**Student:** My result for the residual error of a duty-cycle correction loop is marked wrong, and I can't see why.

**Lecturer:** It is wrong. State the model first.

**Student:** A rectangular clock of period $T$ spends $t_H$ at $V_{DD}$ and $t_L=T-t_H$ at zero. Its duty error is $d=t_H/T-\tfrac12$, equal to $d_0$ without correction. A filter delivers the average $\bar V$, taken as ripple-free. An amplifier of gain $A$ and input offset $V_{os}$ outputs $A(\bar V-V_{DD}/2-V_{os})$, and a corrector lowers the duty by $k$ per volt of that output, with $kA>0$. With both stages linear and the loop settled,

$$d=d_0-kA\left(\bar V-\frac{V_{DD}}{2}-V_{os}\right).\tag{1}$$

**Lecturer:** Agreed. Now the wrong attempt.

**Student:** The clock sits $V_{DD}/2$ above mid-supply for $t_H$ and equally far below it for $t_L$, so

$$\bar V-\frac{V_{DD}}{2}=\frac{V_{DD}}{2}\,\frac{t_H-t_L}{T}.\tag{2}$$

I took the duty error to be the imbalance between the phases:

$$\frac{t_H-t_L}{T}=d\qquad\text{(wrong)}.\tag{3}$$

Inserting both into (1), with $G=kAV_{DD}$, gives

$$d_{\text{wrong}}=\frac{d_0+kAV_{os}}{1+G/2}\;\xrightarrow{A\to\infty}\;\frac{2V_{os}}{V_{DD}}.$$

**Lecturer:** Try (2) and (3) on a clock stuck high.

**Student:** Then $d=\tfrac12$, and they give $\bar V=\tfrac34V_{DD}$. But a constant $V_{DD}$ averages to $V_{DD}$.

**Lecturer:** That is the symptom. Equation (2) passes, since $t_H-t_L=T$ there. The faulty line is (3). Delaying the falling edge by $dT$ lengthens the high phase and also shortens the low phase:

$$t_H=\left(\tfrac12+d\right)T,\qquad t_L=\left(\tfrac12-d\right)T,\qquad \frac{t_H-t_L}{T}=2d.$$

Now (2) gives $\bar V-V_{DD}/2=V_{DD}d$, and (1) becomes $d=d_0-Gd+kAV_{os}$. Therefore

$$\boxed{d=\frac{d_0+kAV_{os}}{1+kAV_{DD}}\;\xrightarrow{A\to\infty}\;\frac{V_{os}}{V_{DD}}}$$

**Student:** Shouldn't high gain wash out a factor of two inside the loop?

**Lecturer:** It washes out a factor in $k$ or $A$. By (1), high gain drives $\bar V-V_{DD}/2$ to $V_{os}$. The duty error that produces this voltage is set by the slope of $\bar V$ against $d$, and you halved that slope.

**Student:** How much does it matter?

**Lecturer:** Take a half-rate 28 Gb/s transmitter at $V_{DD}$ = 0.9 V. Each clock phase times one bit, so $T$ = 71.4 ps. Assume a model loop with $d_0$ = 4.0%, $A$ = 100, $k$ = 0.2 per volt and $V_{os}$ = 10 mV. Then $G$ = 18.0, and this model gives:

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Residual duty error | 2.40% | 1.26% |
| Its high-gain limit | 2.22% | 1.11% |
| $t_H-t_L$ | 1.71 ps | 1.80 ps |

Your duty error is too large by the factor $2(1+G)/(2+G)$ = 1.90.

The gain $A$ is varied in the plot of both duty errors, with $d_0$ = 4.0%, $k$ = 0.2 per volt, $V_{os}$ = 10 mV and $V_{DD}$ = 0.9 V held fixed. At low gain both curves start near $d_0$, but at high gain the mended one levels off at 1.11% and yours at 2.22%. Far from washing out your factor of two, more gain brings it out in full.

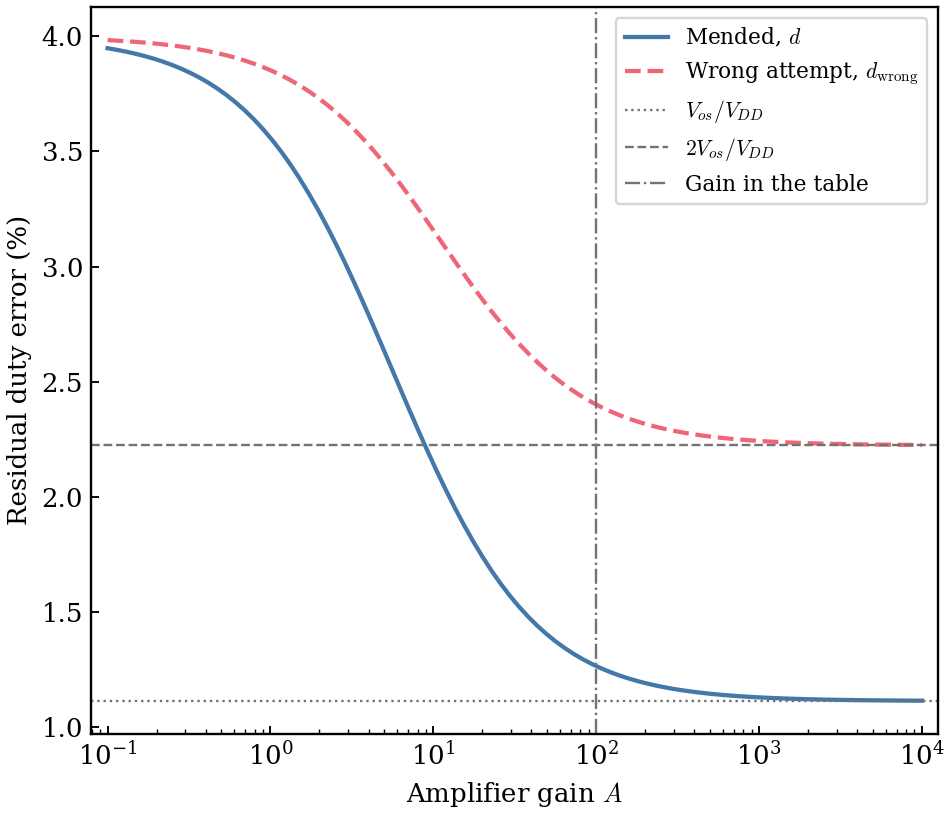

**Student:** Yet my picoseconds are nearly right!

**Lecturer:** You used (3) twice, once in the loop and once to convert back to time. Your $d_{\text{wrong}}T$ is $(1+G)/(2+G)$ = 0.950 times the true difference $2dT$, so the two slips cancel in the high-gain limit. The bit widths expose the error again: your duty error puts them at $(\tfrac12\pm d_{\text{wrong}})T$, or 37.4 and 34.0 ps, whereas the model's bits alternate between 36.6 and 34.8 ps.